# The Hubbard chain at large $U$: factorised wavefunction and effective exchange

## 1. Premises

**Model.** $N$ electrons occupy a ring of $L$ sites with spacing $a$ and one orbital per site:

$$H=T+U\sum_{x=1}^{L}n_{x\uparrow}n_{x\downarrow},\qquad T=-t\sum_{x,\sigma}\left(c^\dagger_{x\sigma}c_{x+1,\sigma}+c^\dagger_{x+1,\sigma}c_{x\sigma}\right). \tag{1}$$

Here $t>0$, $U>0$, $n_{x\sigma}=c^\dagger_{x\sigma}c_{x\sigma}$ and $c_{L+1,\sigma}=c_{1\sigma}$. Wave numbers are in units of $1/a$ and spins in units of $\hbar$.

**Filling.** The density is $n=N/L$, with $0<n<1$. Quarter filling means $n=1/2$. We take $N$ to be twice an odd number. The number of down spins is $M$.

**Order of limits.** States and energies are expanded in $t/U$ at fixed $L$ and $N$. The limit $L\to\infty$ at fixed $n$ is then taken in each coefficient of the expansion.

**Theorems used.** We use degenerate perturbation theory, Wick's theorem, the Marshall–Lieb–Mattis theorem, the Lieb–Wu equations and Bethe's solution of the Heisenberg ring. The last three are stated where they enter.

## 2. Removing double occupancy

Let $P$ project on the states without a doubly occupied site. The interaction vanishes on them. One hop out of this space creates one doubly occupied site, at an interaction energy $U$. Second-order perturbation theory in $T$ therefore gives

$$H_{\rm eff}=PTP+H_2+O(t^3/U^2),\qquad H_2=-\frac1U\,PT(1-P)TP. \tag{2}$$

Number the electrons from left to right. Any state in the projected space can be written

$$|\psi\rangle=\sum_{x_1<\dots<x_N}\ \sum_{\sigma_1,\dots,\sigma_N}\psi(x_1,\dots,x_N;\sigma_1,\dots,\sigma_N)\,c^\dagger_{x_1\sigma_1}\cdots c^\dagger_{x_N\sigma_N}|0\rangle. \tag{3}$$

The label $\sigma_l$ is the spin of the $l$-th electron, wherever that electron sits. The sequence $\sigma_1,\dots,\sigma_N$ is the **squeezed chain**: the ring with its empty sites deleted. Its spin operators are $\mathbf S_l$, with $\mathbf S_{N+1}=\mathbf S_1$.

## 3. Order $t$: the wavefunction factorises

### Hopping away from the boundary

$PTP$ moves an electron to an empty neighbouring site. The electron passes no other electron. The order of the operators in (3) is unchanged, so there is no fermion sign and the spin sequence stays the same. The eigenvalue equation is

$$-t\sum_{l=1}^{N}\left[\psi(\dots,x_l+1,\dots;\sigma)+\psi(\dots,x_l-1,\dots;\sigma)\right]=E^{(0)}\psi(x;\sigma), \tag{4}$$

with $\psi=0$ whenever two coordinates coincide. The spin labels are spectators. Try the product

$$\psi(x;\sigma)=\Phi(x_1,\dots,x_N)\,\chi(\sigma_1,\dots,\sigma_N),\qquad \Phi=L^{-N/2}\det\left[e^{ik_jx_l}\right]_{j,l=1}^{N}. \tag{5}$$

Each term of the determinant is a product of plane waves and solves (4) with

$$E^{(0)}=-2t\sum_{j=1}^{N}\cos k_j. \tag{6}$$

The determinant vanishes when two coordinates coincide, because two columns are then equal. The constraint is met for any $\chi$. The factor $\Phi$ is a Slater determinant of $N$ spinless fermions.

### Hopping across the boundary

An electron that hops from site $L$ to site $L+1\equiv1$ changes from last to first. Its operator passes $N-1$ others, so

$$\psi(x_1,\dots,x_{N-1},L+1;\sigma_1,\dots,\sigma_N)=(-1)^{N-1}\psi(1,x_1,\dots,x_{N-1};\sigma_N,\sigma_1,\dots,\sigma_{N-1}).$$

Define the cyclic shift of the squeezed chain by $(C\chi)(\sigma_1,\dots,\sigma_N)=\chi(\sigma_N,\sigma_1,\dots,\sigma_{N-1})$. Choose $\chi$ to be a normalised eigenvector, $C\chi=e^{iK}\chi$. Since $C^N=1$, the spin wave number $K$ is a multiple of $2\pi/N$.

Let all $e^{ik_jL}$ have one common value. Moving the last column of $\Phi$ to the front then gives this value times $(-1)^{N-1}$. The two signs cancel, and the boundary condition becomes

$$e^{ik_jL}=e^{iK},\qquad k_j=\frac{2\pi I_j+K}{L},\qquad I_j\ \text{integer}. \tag{7}$$

At this order the spins act on the charges through the twist $K$ of the boundary condition.

For each of the $2^N$ orthonormal eigenvectors of $C$ there are $\binom LN$ orthonormal determinants. The product $2^N\binom LN$ is the dimension of the projected space, so the states (5) form a complete basis. Shifting all coordinates by one site multiplies (5) by $e^{iQ}$, where $Q=\sum_jk_j$ is the total wave number.

### The lowest level

At given $K$, (6) is lowest when the $N$ allowed wave numbers nearest zero are filled. They are consecutive and have some centre $k_0$:

$$k_j=k_0+\frac{2\pi}{L}\left(j-\frac{N+1}{2}\right),\qquad j=1,\dots,N.$$

Summing the geometric series gives

$$\sum_j\cos(rk_j)=\cos(rk_0)\,\frac{\sin(\pi nr)}{\sin(\pi r/L)},\qquad r=1,2. \tag{8}$$

Because $\sin\pi n>0$, the energy is lowest at $k_0=0$:

$$E_0=-2t\,\frac{\sin\pi n}{\sin(\pi/L)},\qquad \frac{E_0}{L}\to-\frac{2t}{\pi}\sin\pi n. \tag{9}$$

For even $N$ and $k_0=0$, each $k_jL$ is an odd multiple of $\pi$. By (7) this requires $K=\pi$. Call the corresponding determinant $\Phi_0$. For $L\to\infty$ it fills the interval $|k|<\pi n$.

The lowest level of $PTP$ thus consists of the states $\Phi_0\chi$ with any $\chi$ of wave number $\pi$. The choice among them falls to $H_2$.

## 4. Order $t^2/U$: exchange on the squeezed chain

### $H_2$ in terms of singlet pairs

Define the operators that create a singlet on a bond and a pair on a site:

$$B^\dagger_x=\frac{1}{\sqrt2}\left(c^\dagger_{x\uparrow}c^\dagger_{x+1,\downarrow}-c^\dagger_{x\downarrow}c^\dagger_{x+1,\uparrow}\right),\qquad D^\dagger_x=c^\dagger_{x\uparrow}c^\dagger_{x\downarrow}.$$

A hop along the bond makes the two site indices equal. For the singlet the two terms then add:

$$\sum_\sigma c^\dagger_{x\sigma}c_{x+1,\sigma}\,B^\dagger_x|0\rangle=\sqrt2\,D^\dagger_x|0\rangle,\qquad \sum_\sigma c^\dagger_{x+1,\sigma}c_{x\sigma}\,B^\dagger_x|0\rangle=\sqrt2\,D^\dagger_{x+1}|0\rangle.$$

For each triplet state the same operations give zero, by anticommutation. A pair on site $x$ can come from either adjacent bond, so

$$(1-P)TP=-\sqrt2\,t\sum_xD^\dagger_x\,(B_{x-1}+B_x)\,P.$$

Multiply by the adjoint. The second hop has to break the pair that the first one made, so a single sum over $x$ remains:

$$H_2=-\frac{2t^2}{U}\sum_xP\,(B^\dagger_{x-1}+B^\dagger_x)(B_{x-1}+B_x)\,P. \tag{10}$$

The terms $B^\dagger_xB_x$ involve two sites and leave the electrons in place. The cross terms involve three sites and move a singlet by one step. Both kinds are of order $t^2/U$.

### Separating charge from spin

Each term of (10) removes two electrons on adjacent sites. They are neighbours on the squeezed chain, say $l$ and $l+1$. They are put back without passing another electron, so they keep their labels. On the spins the term acts as the singlet projector

$$\Pi_l=\tfrac14-\mathbf S_l\cdot\mathbf S_{l+1}.$$

On the positions, $B_x$ acts like $f_{x+1}f_x$, where the $f_x$ are spinless fermion operators. The Pauli principle for the $f_x$ does the work of $P$. Hence the charge part of $B_{x-1}+B_x$ is

$$f_xf_{x-1}+f_{x+1}f_x=f_x\eta_x,\qquad \eta_x=f_{x-1}-f_{x+1}.$$

Now take the matrix element of $H_2$ between $\Phi\chi'$ and $\Phi\chi$, where $\chi$ and $\chi'$ have the same $K$. Two symmetries simplify it.

1. Both states have the same $Q$, so every $x$ in (10) contributes equally. Evaluate one site with $1<x<L$ and multiply by $L$.
2. The label $l$ depends on how many electrons lie to the left of the pair. But $C$ carries each $\Pi_l$ into its neighbour, and its eigenvalue cancels between bra and ket. So $\langle\chi'|\Pi_l|\chi\rangle$ is independent of $l$, and $\Pi_l$ may be replaced by $N^{-1}\sum_l\Pi_l$.

The matrix element therefore factorises:

$$\langle\Phi\chi'|H_2|\Phi\chi\rangle=-\frac{2t^2}{Un}\,\langle\eta_x^\dagger f_x^\dagger f_x\eta_x\rangle_\Phi\ \langle\chi'|\sum_l\Pi_l|\chi\rangle. \tag{11}$$

### The charge average

In terms of plane-wave modes,

$$f_x=L^{-1/2}\sum_ke^{ikx}f_k,\qquad \eta_x=L^{-1/2}\sum_k(-2i\sin k)\,e^{ikx}f_k.$$

Define the sums over occupied modes

$$s_1=\frac1L\sum_j\sin k_j,\qquad s_2=\frac1L\sum_j\sin^2k_j.$$

Then $\langle f_x^\dagger f_x\rangle=n$, $\langle\eta_x^\dagger\eta_x\rangle=4s_2$ and $\langle f_x^\dagger\eta_x\rangle=-2is_1$. Wick's theorem applies because $\Phi$ is a Slater determinant:

$$\langle\eta_x^\dagger f_x^\dagger f_x\eta_x\rangle=\langle\eta_x^\dagger\eta_x\rangle\langle f_x^\dagger f_x\rangle-\left|\langle f_x^\dagger\eta_x\rangle\right|^2=4\,(ns_2-s_1^2).$$

Insert this in (11). On the spin factor, $H_2$ acts as a Heisenberg ring of $N$ sites:

$$H_{\rm spin}=J\sum_{l=1}^{N}\left(\mathbf S_l\cdot\mathbf S_{l+1}-\tfrac14\right),\qquad J=\frac{8t^2}{U}\left(s_2-\frac{s_1^2}{n}\right). \tag{12}$$

For $\Phi_0$ the occupied modes are symmetric about zero. Thus $s_1=0$ and $J=8t^2s_2/U>0$: the exchange is antiferromagnetic. Use $2\sin^2k=1-\cos2k$ and (8) with $r=2$:

$$J=\frac{4t^2}{U}\left[n-\frac{\sin2\pi n}{L\sin(2\pi/L)}\right]. \tag{13}$$

For $L\to\infty$ this becomes the **effective exchange**

$$\boxed{J_{\rm eff}=\frac{4t^2}{U}\,n\left(1-\frac{\sin2\pi n}{2\pi n}\right)} \tag{14}$$

As $n\to1$, $J_{\rm eff}\to4t^2/U$. For $n\to0$, expanding the sine gives $J_{\rm eff}\simeq(8\pi^2/3)\,n^3t^2/U$.

## 5. The ground state

At fixed $L$ the levels of $PTP$ are separated by energies proportional to $t$, while $H_2$ is proportional to $t^2/U$. For $t/U\to0$ the ground state follows from diagonalising $H_2$ within the lowest level. We need the lowest state of (12) among those with $K=\pi$.

**Marshall–Lieb–Mattis theorem.** For $J>0$ and even $N$, the ground state $\chi_{\rm H}$ of the Heisenberg ring is a nondegenerate singlet. Its amplitudes, on the configurations with $M=N/2$, are positive numbers times $(-1)^{m}$. Here $m$ counts the down spins on even positions $l$.

Being nondegenerate, $\chi_{\rm H}$ is an eigenvector of $C$. The shift exchanges even and odd positions, so it sends $m$ to $M-m$ and changes every sign by $(-1)^M$. The eigenvalue has modulus one and is therefore $(-1)^{N/2}$.

By premise $N/2$ is odd, so $\chi_{\rm H}$ has $K=\pi$. The spin state that minimises the exchange energy also supplies the twist that minimises the kinetic energy. The ground state is the **Ogata–Shiba wavefunction**

$$\boxed{\psi_0=L^{-N/2}\det\left[e^{ik_jx_l}\right]\,\chi_{\rm H}(\sigma_1,\dots,\sigma_N)+O(t/U)} \tag{15}$$

with $k_j=(2\pi/L)\left(j-\frac{N+1}{2}\right)$.

**Density correlations.** The spin factor drops out of any average of site occupations $n_x=n_{x\uparrow}+n_{x\downarrow}$. For $L\to\infty$, $\langle f_x^\dagger f_{x+r}\rangle=\sin(\pi nr)/(\pi r)$. Wick's theorem gives, at leading order and for $r\ne0$,

$$\langle n_xn_{x+r}\rangle=n^2-\frac{\sin^2\pi nr}{\pi^2r^2}. \tag{16}$$

The oscillating part has wave number $2\pi n=4k_F$, where $k_F=\pi n/2$ is the Fermi wave number of (1) at $U=0$.

**Two-site part of the exchange.** Each $B_x^\dagger B_x$ occurs twice in (10), and its charge average is (16) at $r=1$. These terms contribute

$$J_{\text{2-site}}=\frac{4t^2}{U}\left(n-\frac{\sin^2\pi n}{\pi^2n}\right) \tag{17}$$

to $J_{\rm eff}$. The three-site terms supply the rest.

This division of $J_{\rm eff}$ into two-site and three-site terms is plotted against the density $n$, in units of $4t^2/U$, so that the curves do not depend on $t$ or $U$. At low density the two parts are equal and both grow as $n^3$, and at quarter filling the three-site terms still supply 41 percent of the exchange. They need an empty site and therefore vanish as $n\to1$, where the two-site terms alone give $4t^2/U$.

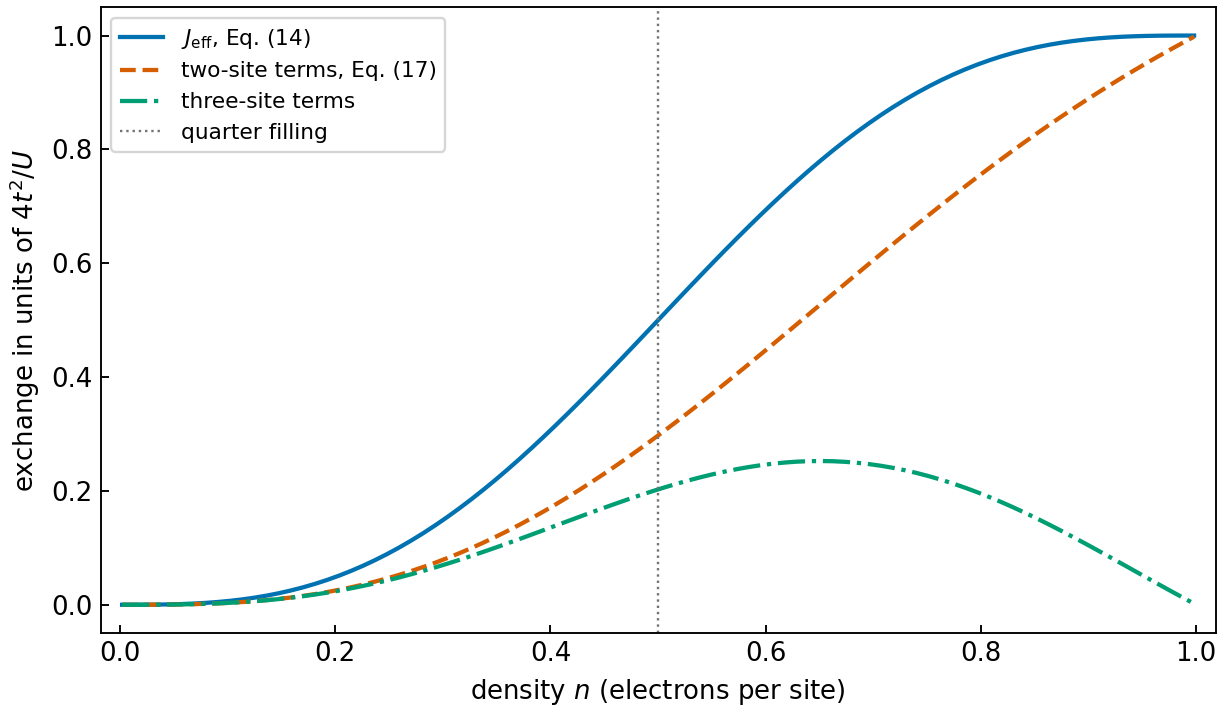

## 6. The same exchange from the Bethe ansatz

**Lieb–Wu equations.** Put $u=U/4t$. A Bethe eigenstate of (1) with $M\le N/2$ is labelled by $N$ wave numbers $k_j$ and $M$ spin rapidities $\Lambda_\alpha$. Its energy is $E=-2t\sum_j\cos k_j$, and

$$e^{ik_jL}=\prod_{\alpha=1}^{M}\frac{\sin k_j-\Lambda_\alpha+iu}{\sin k_j-\Lambda_\alpha-iu}, \tag{18}$$

$$\prod_{j=1}^{N}\frac{\Lambda_\alpha-\sin k_j+iu}{\Lambda_\alpha-\sin k_j-iu}=\prod_{\beta\ne\alpha}\frac{\Lambda_\alpha-\Lambda_\beta+2iu}{\Lambda_\alpha-\Lambda_\beta-2iu}. \tag{19}$$

**Rescaling.** The mean of $\sin k_j$ over the electrons is $s_1/n$. Write

$$\Lambda_\alpha=u\lambda_\alpha+\frac{s_1}{n},\qquad \xi_j=\frac1u\left(\sin k_j-\frac{s_1}{n}\right),\qquad \sum_j\xi_j=0.$$

Consider solutions with real $k_j$ and with real $\lambda_\alpha$ that stay finite as $u\to\infty$. Define

$$e^{iq(\lambda)}=\frac{\lambda+i}{\lambda-i},\qquad q(\lambda)=\pi-2\arctan\lambda,\qquad q'(\lambda)=-\frac{2}{1+\lambda^2}.$$

**Spin equations.** The left side of (19) is $\exp\left[i\sum_jq(\lambda_\alpha-\xi_j)\right]$. Its term of order $1/u$ is proportional to $\sum_j\xi_j$ and vanishes. Up to corrections of order $u^{-2}$,

$$\left(\frac{\lambda_\alpha+i}{\lambda_\alpha-i}\right)^N=\prod_{\beta\ne\alpha}\frac{\lambda_\alpha-\lambda_\beta+2i}{\lambda_\alpha-\lambda_\beta-2i}. \tag{20}$$

The $k_j$ have dropped out. These are Bethe's equations for a Heisenberg ring of $N$ sites, the squeezed chain. In Bethe's solution the corresponding eigenvalue of $\sum_l\Pi_l$ is

$$W=\sum_\alpha\frac{2}{1+\lambda_\alpha^2}. \tag{21}$$

**Charge equations.** The right side of (18) is $\exp\left[-i\sum_\alpha q(\lambda_\alpha-\xi_j)\right]$. Take the logarithm and expand in $\xi_j$:

$$k_jL=2\pi I_j+K-W\xi_j+O(u^{-2}),\qquad K=-\sum_\alpha q(\lambda_\alpha). \tag{22}$$

At $u=\infty$ this is the twisted condition (7). At order $1/u$ each wave number moves by $\delta k_j=-W\xi_j/L$. The energy changes by

$$\delta E=2t\sum_j\sin k_j\,\delta k_j=-\frac{2t}{u}\left(s_2-\frac{s_1^2}{n}\right)W=-JW. \tag{23}$$

Since $2t/u=8t^2/U$, this $J$ is the one in (12). The result $E=E^{(0)}-JW$ holds for each solution of the stated kind, excited states included.

## 7. Energy of the squeezed chain

### Quantum numbers

With $\theta(\lambda)=2\arctan\lambda$, the logarithm of (20) is

$$N\theta(\lambda_\alpha)=2\pi Y_\alpha+\sum_\beta\theta\!\left(\frac{\lambda_\alpha-\lambda_\beta}{2}\right), \tag{24}$$

where $Y_\alpha-(N-M+1)/2$ is an integer. Sum (24) over $\alpha$. The double sum cancels because $\theta$ is odd, and (22) gives

$$K=-M\pi+\frac{2\pi}{N}\sum_\alpha Y_\alpha. \tag{25}$$

We take two classes of states from Bethe's solution.

- **Ground state.** $M=N/2$, and the $Y_\alpha$ are consecutive and symmetric about zero. Then $K=-N\pi/2\equiv\pi$ modulo $2\pi$, in agreement with Section 5.
- **Two-spinon triplets.** $M=N/2-1$, and the $Y_\alpha$ take all but two of the $N/2+1$ values $-N/4,\dots,N/4$. Each empty value $Y_h$ is a hole, or spinon, with a rapidity $\lambda_h$.

### Integral equation

For $N\to\infty$ let $N\rho(\lambda)\,d\lambda$ be the number of roots in $d\lambda$. Equation (24) defines a smooth function $Y(\lambda)$ whose derivative counts roots plus holes. Differentiating it gives

$$\rho(\lambda)+\frac1N\sum_h\delta(\lambda-\lambda_h)=\kappa_1(\lambda)-\int_{-\infty}^{\infty}\kappa_2(\lambda-\mu)\rho(\mu)\,d\mu,\qquad \kappa_r(\lambda)=\frac1\pi\,\frac{r}{r^2+\lambda^2}.$$

Use the transform $\hat\rho(\omega)=\int\rho(\lambda)e^{i\omega\lambda}d\lambda$, for which $\hat\kappa_r=e^{-r|\omega|}$. The convolution becomes a product, and

$$\hat\rho(\omega)=\frac{1}{2\cosh\omega}-\frac1N\sum_h\frac{e^{i\omega\lambda_h}}{1+e^{-2|\omega|}}. \tag{26}$$

The number of roots, $N\hat\rho(0)$, is $N/2$ without holes and $N/2-1$ with two, as required. The first term of (26) transforms back to the ground-state density

$$\rho_0(\lambda)=\frac{1}{4\cosh(\pi\lambda/2)}.$$

The summand of (21) is $2\pi\kappa_1(\lambda_\alpha)$. Parseval's theorem then gives

$$W=N\int_{-\infty}^{\infty}e^{-|\omega|}\,\hat\rho(\omega)\,d\omega. \tag{27}$$

### Ground-state energy

Without holes,

$$\frac WN=\int_{-\infty}^{\infty}\frac{e^{-|\omega|}}{2\cosh\omega}\,d\omega=2\int_0^\infty\frac{d\omega}{e^{2\omega}+1}=\ln2.$$

The exchange energy is $-J_{\rm eff}\ln2$ per electron, or $-nJ_{\rm eff}\ln2$ per lattice site. Adding (9) gives, through order $t^2/U$,

$$\boxed{\frac EL=-\frac{2t}{\pi}\sin\pi n-\frac{4\ln2\;t^2}{U}\,n^2\left(1-\frac{\sin2\pi n}{2\pi n}\right)} \tag{28}$$

### Spinon dispersion

By (26) and (27), one hole changes $W$ by

$$-\int_{-\infty}^{\infty}\frac{e^{i\omega\lambda_h}}{2\cosh\omega}\,d\omega=-2\pi\rho_0(\lambda_h).$$

Its energy is therefore

$$\varepsilon=2\pi J_{\rm eff}\,\rho_0(\lambda_h)=\frac{\pi J_{\rm eff}}{2\cosh(\pi\lambda_h/2)}.$$

In a two-hole state $\sum_\alpha Y_\alpha=-\sum_hY_h$, and $M$ is lower by one than in the ground state. By (25), $K$ changes by $\delta K=p_1+p_2$, where each hole contributes

$$p=\frac\pi2-\frac{2\pi Y_h}{N}=\frac\pi2-2\pi\int_0^{\lambda_h}\rho_0\,d\lambda=\frac\pi2-\arctan\sinh\frac{\pi\lambda_h}{2}.$$

Hence $\sin p=1/\cosh(\pi\lambda_h/2)$, and

$$\varepsilon(p)=\frac\pi2J_{\rm eff}\sin p,\qquad 0<p<\pi. \tag{29}$$

The wave number $p$ refers to the squeezed chain.

## 8. Charge and spin velocities

An excitation that changes the total wave number by $\Delta Q$ carries momentum $\hbar\,\Delta Q/a$. Its velocity is $v=(a/\hbar)\,\Delta E/\Delta Q$ in the limit of small $\Delta Q$.

**Charge.** Keep $\chi_{\rm H}$ fixed and raise the highest $k_j$ by one step, $\Delta Q=2\pi/L$. For $L\to\infty$ this mode lies at $k=\pi n$. At order $t$, the ratio $\Delta E/\Delta Q$ is the slope of $-2t\cos k$ there:

$$\boxed{v_c=\frac{2ta}{\hbar}\sin\pi n} \tag{30}$$

**Spin.** Keep the $I_j$ fixed and create two spinons. By (7), every $k_j$ shifts by $k_0=\delta K/L$. This has three effects.

1. The total wave number changes by $\Delta Q=N\,\delta K/L=n\,\delta K$.
2. By (8), the kinetic energy changes by $|E_0|\,[1-\cos(\delta K/L)]$. Since $E_0$ is proportional to $L$, this is $O(1/L)$.
3. The sum $s_1$ becomes $O(1/L)$, and by (8) $s_2$ changes by $O(1/L^2)$. So $J$ in (12) changes by $O(1/L^2)$, which alters $JW$ by $O(1/L)$.

The last two contributions vanish as $L\to\infty$, leaving $\Delta E=\varepsilon(p_1)+\varepsilon(p_2)$. For small $p_1$ and $p_2$, (29) gives $\Delta E=(\pi/2)J_{\rm eff}\,\delta K=(\pi J_{\rm eff}/2n)\,\Delta Q$. Thus

$$\boxed{v_s=\frac{\pi J_{\rm eff}\,a}{2n\hbar}=\frac{2\pi t^2a}{\hbar U}\left(1-\frac{\sin2\pi n}{2\pi n}\right)} \tag{31}$$

The factor $a/n$ is the mean distance between electrons, which is the length of one step of the squeezed chain. In units with $\hbar=a=1$, the results read $v_c=2t\sin\pi n$ and $v_s=\pi J_{\rm eff}/2n$. At fixed $n$ the ratio $v_s/v_c$ is proportional to $t/U$.

**Range of validity.** Equations (14), (15) and (28)–(31) are the leading terms in $t/U$ for the model (1): uniform nearest-neighbour hopping, on-site repulsion and $0<n<1$. They were derived for $N$ twice an odd number, with the limits taken in the order stated in Section 1.

## 9. Illustration: a model of a quarter-filled TMTTF stack

Represent the stack by (1), with one orbital per molecule, equal spacings and $n=1/2$ carriers per molecule. Take the assumed parameters $t$ = 0.1 eV, $U$ = 2 eV and $a$ = 0.35 nm, so that $U/t$ = 20. All the numbers below belong to this model.

At $n=1/2$ the spinless band is half filled, with $\sin\pi n=1$ and $\sin2\pi n=0$. The general results reduce as follows.

| Quantity | Formula at $n=1/2$ | Value |
|---|---|---|
| Effective exchange (14) | $2t^2/U$ | 10 meV |
| Kinetic energy per site (9) | $-2t/\pi$ | −63.7 meV |
| Exchange energy per site | $-(t^2/U)\ln2$ | −3.47 meV |
| Total energy per site (28) | sum of the two | −67.1 meV |
| Largest spinon energy (29) | $\pi t^2/U$ | 15.7 meV |
| Charge velocity (30) | $2ta/\hbar$ | 1.06 × 10⁵ m/s |
| Spin velocity (31) | $2\pi t^2a/(\hbar U)$ | 1.67 × 10⁴ m/s |

The exchange is half of its $n\to1$ limit, $4t^2/U$ = 20 meV. By (17), the two-site terms provide the fraction $1-4/\pi^2$ = 0.595 of it. The three-site terms provide the remaining 4.05 meV.

The expansion can be compared with the unexpanded Lieb–Wu equations on the smallest ring of this filling, $L=4$ and $N=2$, with $M=1$. Equation (19) is solved by $\Lambda=0$ and $k_2=-k_1=k$. Equation (18) becomes

$$4k=\pi-2\arctan\frac{\sin k}{u},\qquad E=-4t\cos k.$$

With $u$ = 5.0 the root is $k$ = 0.720, and $E$ = −300.8 meV. In the expansion, (9) gives $E_0=-2\sqrt2\,t$, (13) gives $J=2t^2/U$ and (21) gives $W=2$. Hence $E_0-JW$ = −302.8 meV. On this ring the higher orders add up to 2.1 meV, against an exchange term of magnitude 20 meV.

On the long model stack, at leading order, spin excitations travel more slowly than charge excitations by the factor $v_s/v_c=\pi t/U$ = 0.157.